# Step length and the mean energy loss of a proton

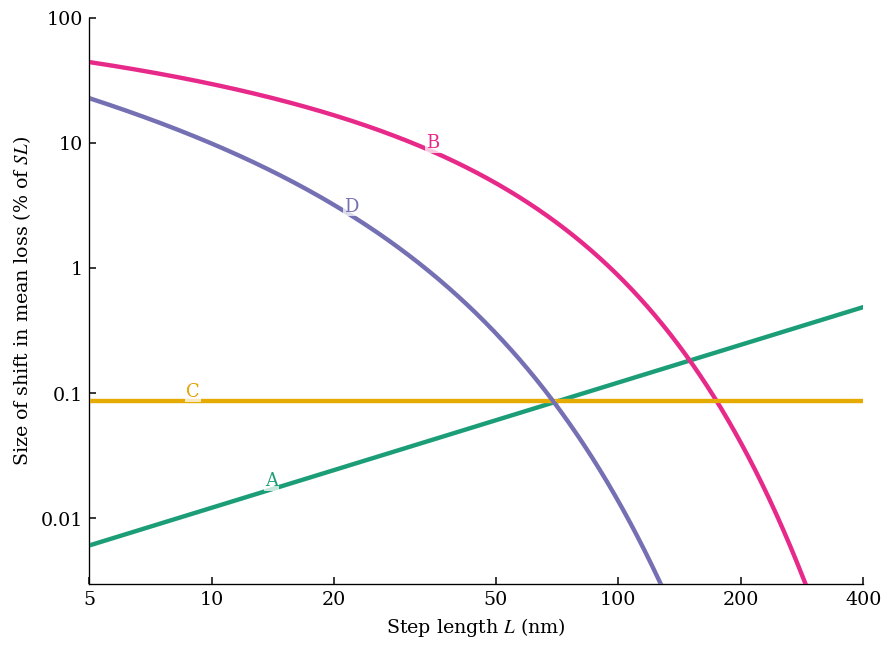

A transport code follows a 1 MeV proton through silicon and draws a random electronic energy loss for each step of length $L$. The prescribed mean is $SL$ and the variance $WL$, with round values $S=40$ eV/nm and $W=18\,000$ eV²/nm. Each curve shows one fault acting alone:

- **A:** stopping held at its value at the start of the step
- **B:** gamma-distributed losses above $2SL$ discarded and drawn once more
- **C:** nuclear stopping left out (an estimate)
- **D:** Gaussian losses, with negative draws set to zero

**Examiner:** Your code has faults A and D. How do you make its mean loss more accurate?

**Student:** I shorten the steps. A falls in proportion to $L$, so the result converges.

**Examiner:** Follow D from 100 nm to 10 nm.

**Student:** It climbs by nearly three decades. Then I was wrong: refinement cures A and feeds D. Nor does the bias average out, because every step carries the same percentage, and so does the whole path.

**Examiner:** Why is D so large at 10 nm?

**Student:** The mean is 400 eV and the standard deviation $\sqrt{18\,000\times10}\approx424$ eV. Negative draws are common, and setting them to zero raises the mean.

**Examiner:** What happens where A meets D?

**Student:** The plot gives sizes only, so I need the signs. The proton's stopping rises as it slows, so holding it fixed makes the loss too low. Clipping makes it too high. At that crossing the two shifts cancel in the mean, though the distribution is still wrong.

**Examiner:** And where A meets B?

**Student:** Discarding large losses also lowers the mean, so there the shifts add. I read just under 0.2% for each, nearly 0.4% together.

**Examiner:** Can you remove B and D without choosing a special step?

**Student:** Yes. I draw from the gamma law with the prescribed mean and variance, and keep every draw. With $S$ and $W$ constant, the pieces of a path then add up to the same law as one long step. A and C remain. To the left of their crossing, adding nuclear stopping improves the mean more than any further refinement.

**Examiner:** Now set a scale. In the Bethe formula, raising the mean excitation energy from 170 to 173 eV lowers $S$ from 42.7 to 42.4 eV/nm.

**Student:** That is 0.7%. A horizontal line at that height passes above C and above A, even at the right edge. For the mean loss, both are smaller than this slight change of input at every step length drawn. D rises above the line only below about 40 nm, but B stays above it until just past 100 nm.

**Examiner:** So may you forget C?

**Student:** In the mean, yes. In the skewness, no: rare, hard nuclear collisions contribute about as much to the third cumulant as the electrons do.